Student: The claim is that a floating-body transistor latches at V_L = V_B(1 − α)^(1/n), where V_B is the avalanche breakdown voltage of the drain junction, n is the exponent of its multiplication law, and α is the common-base gain of the parasitic bipolar transistor. For 0 < α < 1 this lies below V_B. How can a current run away at a voltage where the junction multiplies by a finite factor?

Lecturer: Through feedback, and one variable is enough to show it. Take an n-channel silicon fin with an n-type source, a p-type body that has no contact, and an n-type drain. These act as the emitter, base and collector of an npn transistor. The source is grounded and currents are counted as positive magnitudes. V is the reverse bias of the drain junction, meaning the drain potential minus the body potential. Each electron that enters this junction from the body side sends M electrons into the drain and returns M − 1 holes to the body, without delay. We adopt the multiplication law

M = 1/[1 − (V/V_B)ⁿ], for 0 < V < V_B and n > 0,   (1)

and for now we hold V fixed.

Student: So you assume the avalanche law instead of deriving it. And a fin has a gate, which you have left out.

Lecturer: Equation (1) is a premise, with V_B and n as its parameters. The gate enters through the channel current I₀, a current of electrons from the source that reaches the drain junction and is multiplied by the same M. We take I₀ to be set by the gate, independent of V and of the body potential.

The one variable is Q, the excess hole charge in the body, treated as continuous. We take the body to be neutral, so it holds an excess electron charge of the same magnitude, and we leave the charging of gate and depletion capacitances out of the model. The stored electrons deliver a current J = Q/τ_t to the drain junction, and they recombine with holes at the rate Q/τ_r. The transit time τ_t and the lifetime τ_r are constants. That makes the body a single node.

Student: There is no α in that list.

Lecturer: It follows from the two times. Imagine a contact that holds the body at a fixed potential. In the steady state the source must inject a current I_E = J + Q/τ_r into the body, to replace the electrons that leave and those that recombine. The common-base gain is the fraction of I_E that reaches the drain junction, counted before multiplication and without the channel current:

α = J/I_E = τ_r/(τ_r + τ_t).

The common-emitter gain is then β = α/(1 − α) = τ_r/τ_t.

Now remove the contact and count holes. The electron current entering the drain junction is J + I₀, so avalanche supplies holes at the rate (M − 1)(J + I₀). Recombination removes them at the rate Q/τ_r. Hence

dQ/dt = (M − 1)(J + I₀) − Q/τ_r.   (2)

Put Q = τ_t J and τ_t/τ_r = 1/α − 1, and this becomes

τ_t dJ/dt = (M − 1/α)J + (M − 1)I₀.   (3)

The drain current is I_D = M(J + I₀).

Student: That is a linear equation with constant coefficients, so its solution is one exponential.

Lecturer: Yes, and its rate is

λ = (αM − 1)/(ατ_t).   (4)

Starting from J(0), the solution is

J(t) = J(0) exp(λt) + (M − 1)I₀ [exp(λt) − 1]/(λτ_t).   (5)

For αM < 1 the rate is negative, the initial charge is forgotten, and J settles to the steady value

J = α(M − 1)I₀/(1 − αM).   (6)

For αM > 1 the rate is positive and J grows exponentially. At αM = 1 the limit of (5) is J(0) + (M − 1)I₀t/τ_t, so the body keeps every hole that the channel current generates. The boundary between settling and regeneration is therefore αM = 1. With (1) this reads 1 − (V/V_B)ⁿ = α, and its solution is the latch-up voltage

V_L = V_B(1 − α)^(1/n).   (7)

Student: I don't accept αM as the gain of the loop. What returns to the body is M − 1 holes per electron, and a hole current is amplified by β. The condition should be β(M − 1) = 1.

Lecturer: Your count is right. A hole stays for a time τ_r, during which τ_r/τ_t = β electrons cross the body, and they generate β(M − 1) new holes. But substitute β = α/(1 − α) and you find

αM − 1 = (1 − α)[β(M − 1) − 1].

Since 1 − α is positive, αM and β(M − 1) pass through 1 at the same voltage. Your form gives V_L = V_B/(1 + β)^(1/n), which is (7) again. It also answers your first question. The junction does not have to sustain an avalanche by itself. It has to replace the holes that recombine, and for that a finite M = 1/α is enough.

Student: Then what does the drain current do on the way to V_L?

Lecturer: Insert (6) into I_D = M(J + I₀):

I_D = (1 − α)M I₀/(1 − αM) = (1 − α)I₀/(1/M − α).

By (1) and (7), 1/M − α = (1 − α)[1 − (V/V_L)ⁿ]. The factor 1 − α cancels and leaves

I_D = I₀/[1 − (V/V_L)ⁿ], for V < V_L.   (8)

The floating-body transistor multiplies its channel current by the same law as the bare junction, with V_L in place of V_B. The same substitution turns (4) into λ = (M/τ_r)[(V/V_L)ⁿ − 1], so the settling time 1/|λ| diverges at the voltage where the steady current does.

Student: Give me numbers. How much multiplication does it take?

Lecturer: Our fin has α = 0.8 and n = 3. Then β = 4.0, the threshold is at M = 1.25, and V_L/V_B = 0.585. Of five injected electrons, one recombines and four reach the drain junction. At threshold those four generate one hole, which replaces the hole that was lost.

To fix the scales, take the assumed values V_B = 4 V, τ_t = 20 ps and I₀ = 100 nA. The voltages, currents and times that follow belong to this model, not to silicon as a material. The lifetime is τ_r = βτ_t = 80 ps, and the latch-up voltage is V_L = 2.34 V. Equations (1), (4) and (8) give:

V (V) | M | αM | λ (1/ns) | steady I_D/I₀
1.5 | 1.056 | 0.845 | −9.72 | 1.36
2.0 | 1.143 | 0.914 | −5.36 | 2.67
2.3 | 1.235 | 0.988 | −0.763 | 20.2
2.4 | 1.276 | 1.020 | 1.28 | none
2.8 | 1.522 | 1.218 | 13.6 | none

Above threshold, (5) gives the time for an initially empty body to reach a current J as

t = (1/λ) ln[1 + λτ_t J/((M − 1)I₀)].

At V = 2.4 V, reaching J = 10 μA takes 1.83 ns.

Student: The result depends on 1 − α, so two fins with slightly different gains will not latch at the same voltage.

Lecturer: Differentiating (7) at fixed V_B and n gives

dV_L/dα = −V_L/[n(1 − α)].

To first order, raising α by 0.01 lowers V_L by 39.0 mV in our model. Scaling both times by a common factor leaves α and V_L unchanged and rescales the time in (5).

Student: I still distrust the single node. You forced all the stored charge into one number with one transit time. Why should the threshold survive in a body with a spatial profile?

Lecturer: Compare it with the general statement, which uses no profile. Take any body in which a fixed fraction α of the current I_E across the source junction reaches the drain junction. A floating body has no terminal, so in the steady state the source current equals the drain current:

I_E + I₀ = M(αI_E + I₀).

Solving for I_E gives

I_E = (M − 1)I₀/(1 − αM).   (9)

With M > 1 and I₀ > 0, this is finite and positive for αM < 1, and there is no non-negative solution for αM ≥ 1. So every body with a constant α and the law (1) loses its steady state at the voltage (7). Multiplying (9) by α gives (6), which means that the single node reproduces the general steady current at every voltage below V_L.

Student: That shows where the steady state ceases to exist. It does not show that the state is stable up to that point. A distributed body has many modes, and one of them could start to grow earlier.

Lecturer: Then let us find them for a body in which the electrons diffuse. Let the body extend from the source at x = 0 to the drain junction at x = W, and let ρ(x, t) be the magnitude of the excess electron charge per unit length. With a constant diffusion coefficient D and the same lifetime,

∂ρ/∂t = D ∂²ρ/∂x² − ρ/τ_r.   (10)

The drain junction collects every electron that arrives, so ρ(W) = 0. We let no holes cross into the source. Writing ρ′ for ∂ρ/∂x, the currents are I_E = −Dρ′(0) and J = −Dρ′(W). Neutrality requires I_E + I₀ = M(J + I₀) at each instant. Integrating (10) over the body then gives back (2), but we no longer impose J = Q/τ_t.

First find α. The steady solution of (10) that vanishes at W is proportional to sinh[(W − x)/L], where L = √(Dτ_r). The ratio of its slopes at the two ends gives

α = 1/cosh θ₀, with θ₀ = W/L.

Its stored charge divided by its collected current is τ_r(cosh θ₀ − 1) = τ_r(1/α − 1), which is the τ_t of the single node. So the two models have the same steady state if we choose θ₀ = arcosh(1/α) = 0.693.

Student: And the modes?

Lecturer: The difference between two solutions obeys (10) with I₀ removed from the boundary condition, which leaves ρ′(0) = Mρ′(W). Try ρ = exp(st) sinh[κ(W − x)]. Equation (10) requires s = Dκ² − 1/τ_r, and the boundary condition requires

cosh κW = M.

The linear profile that corresponds to κ = 0 has equal slopes at both ends and is excluded for M > 1. With θ = arcosh M, the solutions are κW = θ + 2πik for integer k, and reversing the sign of κ gives the same modes. Since D/W² = 1/(τ_r θ₀²), their growth rates are

Re s_k = [(θ² − 4π²k²)/θ₀² − 1]/τ_r.

The largest belongs to k = 0, and it is real:

s₀ = (θ²/θ₀² − 1)/τ_r.   (11)

It changes sign at θ = θ₀, which is M = 1/α. Every other mode has a smaller real part, so no mode grows below V_L.

Student: The thresholds agree, then. But (11) is not linear in M and (4) is, so the rates cannot agree.

Lecturer: They differ. For the same α and τ_r:

V (V) | single node, λ (1/ns) | diffusing body, s₀ (1/ns)
1.5 | −9.72 | −9.63
2.0 | −5.36 | −5.24
2.3 | −0.763 | −0.736
2.4 | 1.28 | 1.22
2.8 | 13.6 | 12.6

At threshold the slopes are ds₀/dM = 2/(τ_r θ₀ sinh θ₀) and dλ/dM = 1/[τ_r(cosh θ₀ − 1)]. As V approaches V_L, the ratio s₀/λ therefore tends to

tanh(θ₀/2)/(θ₀/2) = 0.962.

The threshold is shared because at s₀ = 0 the leading mode has κ = 1/L. It is then the steady profile from which we took α and τ_t. Away from threshold κ differs from 1/L and the profile changes shape, which a fixed τ_t does not describe.

Student: You have held V fixed throughout, yet the body has no contact. What I can set is the drain-to-source voltage.

Lecturer: That is V_DS = V + V_BS, where V_BS is the forward bias of the source junction. Equation (7) refers to V. To get V_BS we add the ideal junction law

V_BS = (k_B T/q) ln(1 + J/I_S),   (12)

where k_B is Boltzmann's constant, T the temperature, q the elementary charge and I_S a saturation current. In the steady state I_D = I₀ + J/α, so J = α(I_D − I₀). Inverting (8) for V then gives

V_DS = V_L(1 − I₀/I_D)^(1/n) + (k_B T/q) ln[1 + α(I_D − I₀)/I_S].   (13)

Take T = 300 K and an assumed I_S = 1.0 × 10⁻¹⁸ A. At I_D = 10 μA the drain junction carries 2.33 V and the source junction 0.768 V, so V_DS = 3.10 V. As the current increases, the first term approaches V_L from below and the second grows logarithmically. At fixed V_DS the growth of (5) thus stops itself, because the rising body potential lowers V.

Student: Then I object to the word latch. Both terms in (13) increase with I_D, and a series resistor would add a third increasing term. Each supply voltage has a single steady current, so the device remembers nothing.

Lecturer: With a constant α that is so. V_L marks the start of regeneration, and memory needs a further ingredient. We shall build an example of memory from a gain that rises with current. Add a second loss of holes, √(I_K J), where I_K is a constant current. By (12), for J ≫ I_S this loss varies as exp(qV_BS/2k_B T). Equation (3) becomes

τ_t dJ/dt = (M − 1/α)J − √(I_K J) + (M − 1)I₀.   (14)

The common-base gain is now α/[1 + α√(I_K/J)]. It rises from zero with J, and the α in (7) and (14) is its high-current limit.

Hold V fixed once more. The right side of (14) is a quadratic in √J and is positive at J = 0. For αM ≤ 1 it has one positive root and is negative beyond that root, so every initial charge settles there. For αM slightly above 1 it has two positive roots and is negative between them. The lower root is stable, and a J that starts above the upper root runs away. The two roots merge when the discriminant vanishes, at I_K = 4(M − 1/α)(M − 1)I₀. The solution with M > 1/α is

M_on = ½ [1 + 1/α + √((1/α − 1)² + I_K/I₀)],

V_on = V_B(1 − 1/M_on)^(1/n).   (15)

Above V_on there is no steady state, and even an empty body runs away.

Student: Now there are two voltages. Which is the latch-up voltage?

Lecturer: They answer different questions. Below V_L no stored charge, however large, can run away. Between V_L and V_on the outcome depends on the initial charge. Above V_on the runaway needs no initial charge. With an assumed I_K = 100 nA we get M_on = 1.64 and V_on = 2.92 V, against V_L = 2.34 V. The gate moves V_on through I₀ and leaves V_L where it is: raising I₀ to 1 μA lowers V_on to 2.51 V. As I_K/I₀ tends to zero, M_on tends to 1/α and the two voltages coincide, which returns us to the constant-gain model.

Student: A runaway is still not a stored state. Show me two stable currents at one supply voltage.

Lecturer: Feed the drain from a supply V_DD through a resistor R. For a given J, the multiplication that makes (14) stationary is

M_s(J) = 1 + [J/β + √(I_K J)]/(J + I₀).

The supply voltage needed to hold that state is

U(J) = V_B(1 − 1/M_s)^(1/n) + (k_B T/q) ln(1 + J/I_S) + R M_s(J + I₀).   (16)

Equation (14) can be written as τ_t dJ/dt = (J + I₀)(M − M_s). At a given J, the sum V + V_BS + R M(J + I₀) increases with V, so M exceeds M_s when V_DD exceeds U(J) and falls short of it when V_DD is below U(J). Hence dJ/dt has the sign of V_DD − U(J). A solution of U(J) = V_DD is stable where U rises with J and unstable where U falls.

Return to I₀ = 100 nA, and take an assumed R = 10 kΩ with V_DD = 3.5 V. Solving (16) numerically gives three states:

state | I_D (μA) | V (V) | slope of U | stability
low | 0.248 | 2.86 | positive | stable
middle | 2.15 | 2.76 | negative | unstable
high | 20.4 | 2.51 | positive | stable

The two stable drain currents differ by a factor of 82, and the initial charge decides which is reached. The high state lies on the upper root of (14). That root is unstable at fixed V, and here it is stabilised by the drops across the resistor and the source junction. Since there is no upper root for αM ≤ 1, the junction voltage of a state on that root has to exceed V_L, as it does in the table.

The plot below shows the supply voltage U(J) of (16) and its first term, the steady junction voltage V, for α = 0.8, I₀ = I_K = 100 nA and R = 10 kΩ, together with V for a constant gain (I_K = 0). With a constant gain V climbs toward V_L from below, whereas with the rising gain it peaks at V_on and then falls toward V_L from above. The drops across the source junction and the resistor turn that falling branch upward again, so U(J) crosses V_DD = 3.5 V three times, at the low, middle and high states.

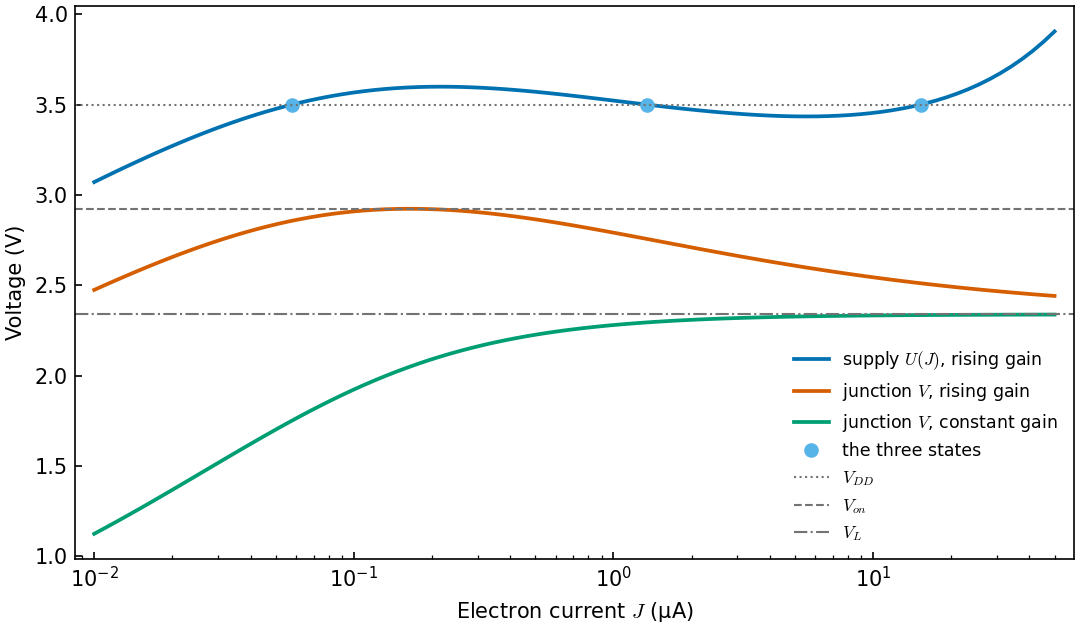

Student: So what may I claim for the formula, and under which premises?

Lecturer: The premises are a floating body, the multiplication law (1), a channel current independent of the body potential and of V, and a gain α that does not depend on V. If α is also independent of current, V_L = V_B(1 − α)^(1/n) is the drain-junction voltage at which the steady state is lost, whatever the profile of the stored charge. In both the single node and the diffusing body it is also the voltage at which the leading growth rate changes sign. If the gain rises toward α as in (14), the same V_L is the lower limit of the junction voltages at which regeneration can sustain itself, and spontaneous turn-on moves up to V_on. In either case the drain-to-source voltage is the junction voltage plus V_BS. For α = 0.8 and n = 3, V_L is 0.585 of the junction's breakdown voltage.